Model. Take a 4×4 spin-½ Heisenberg lattice, H = JΣ Sᵢ·Sⱼ over nearest neighbours, J > 0, ħ = 1. Assume that the couplings between its four disjoint 2×2 squares vanish and that each square has Sᶻ = 0. After the Marshall sign rotation, exchanging an antiparallel pair has matrix element −J/2. A square has two Néel configurations and four others. Amplitudes (2, 1) on these classes give energy −2J; amplitudes (1, −1) give +J. With k counting the Néel squares of a configuration, the ground state is ψ₀ = 2ᵏ and E₀ = −8J. The guiding function is ψ = gᵏ, g > 0, with local energy e = Hψ/ψ.

Algorithm. Define

K(y,x) = ψ(y) [exp(−τH)](y,x)/ψ(x),  w(x) = Σ_y K(y,x).

Each step draws M parents independently with probabilities wᵢ/Σw, resets their weights to the mean w̄, and moves each from x to y with probability K(y,x)/w(x). Let G_L be the product of the last L mean weights, ē the walker average of e after the move, and ⟨ ⟩ the stationary average. The weighted and growth estimates are

E(L) = ⟨G_L ē⟩/⟨G_L⟩,  E_gr = −⟨ln w̄⟩/τ.

Question. Start from M = 100, τ = 0.2/J, g = 1. How do the estimates respond when (a) M doubles, (b) τ halves, (c) g rises to 1.5, (d) L grows for a single walker?

Reasoning. Let f be the normalized walker histogram. The next histogram f′ consists of M independent draws from q = Kf/w̄. At given f, the mean of w̄f′ is therefore Kf, for any M. Iterating,

⟨G_L f⟩ = K^L ρ,  ρ = ⟨f⟩.

K is positive, so by the Perron–Frobenius theorem K^L ρ aligns with the distribution η ∝ ψψ₀, of eigenvalue exp(−τE₀). Hence E(∞) = Σηe = E₀, whatever M, τ and g.

The matching left eigenvector is h = ψ₀/ψ. Define

r = (h·f′)/(h·q) = w̄ exp(τE₀) (h·f′)/(h·f).

This is an average of M draws with mean 1. Stationarity cancels ln(h·f′) against ln(h·f), and Jensen's inequality gives the bias

B = E_gr − E₀ = −⟨ln r⟩/τ ≥ 0.

Predictions:
(a) More walkers narrow r, so B falls.
(b) Resampling noise enters twice as often per unit time, so B rises.
(c) h = (2/g)ᵏ flattens, so B falls; it vanishes at g = 2, where r = 1.
(d) Each extra factor in G_L applies K once more, so E(L) approaches E₀. B does not contain L.

Calculation. For M → ∞ at fixed τ, q tends to η. Expanding ln r about 1 gives −⟨ln r⟩ ≈ v/(2M), where v is the variance of h under η divided by its squared mean. Under η each square is independently Néel with probability g/(1 + g). To leading order in 1/M,

B = v/(2Mτ),  v = [1 + (g − 2)²/(9g)]⁴ − 1.

Start: B = 0.0131 J.
(a) B = 0.00655 J, half the starting value.
(b) B = 0.0262 J, twice the starting value.
(c) B = 0.00190 J, or 0.145 times the starting value.

As g varies, the leading-order bias B = v/(2Mτ) follows the curves shown, for the starting values M = 100 and τ = 0.2/J, for M doubled and for τ halved. Doubling M halves the whole curve and halving τ doubles it. All three fall to zero at g = 2, where the guiding function is the ground state, and rise again beyond it.

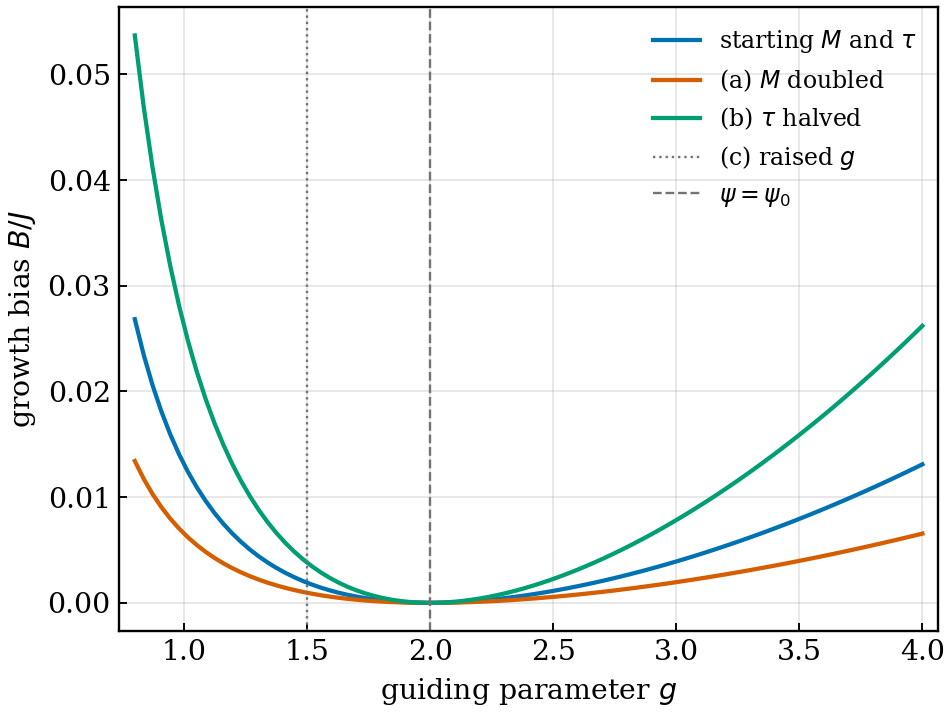

(d) For M = 1, detailed balance gives ρ ∝ wψ² = Kψ², so E(L) is the mixed energy of ψ projected for a time (L + 1)τ. At g = 1 each square's guiding state has weights 8/9 and 1/9 on its two levels, separated by 3J. Thus

E(L) − E₀ = 12J/[1 + 8 exp(3Jτ(L + 1))].

The error drops from 0.770 J at L = 0 to 0.0408 J at L = 5 and 0.00204 J at L = 10. The growth bias of the same walk, B = −(Σρ ln w)/τ − E₀, stays at 0.813 J.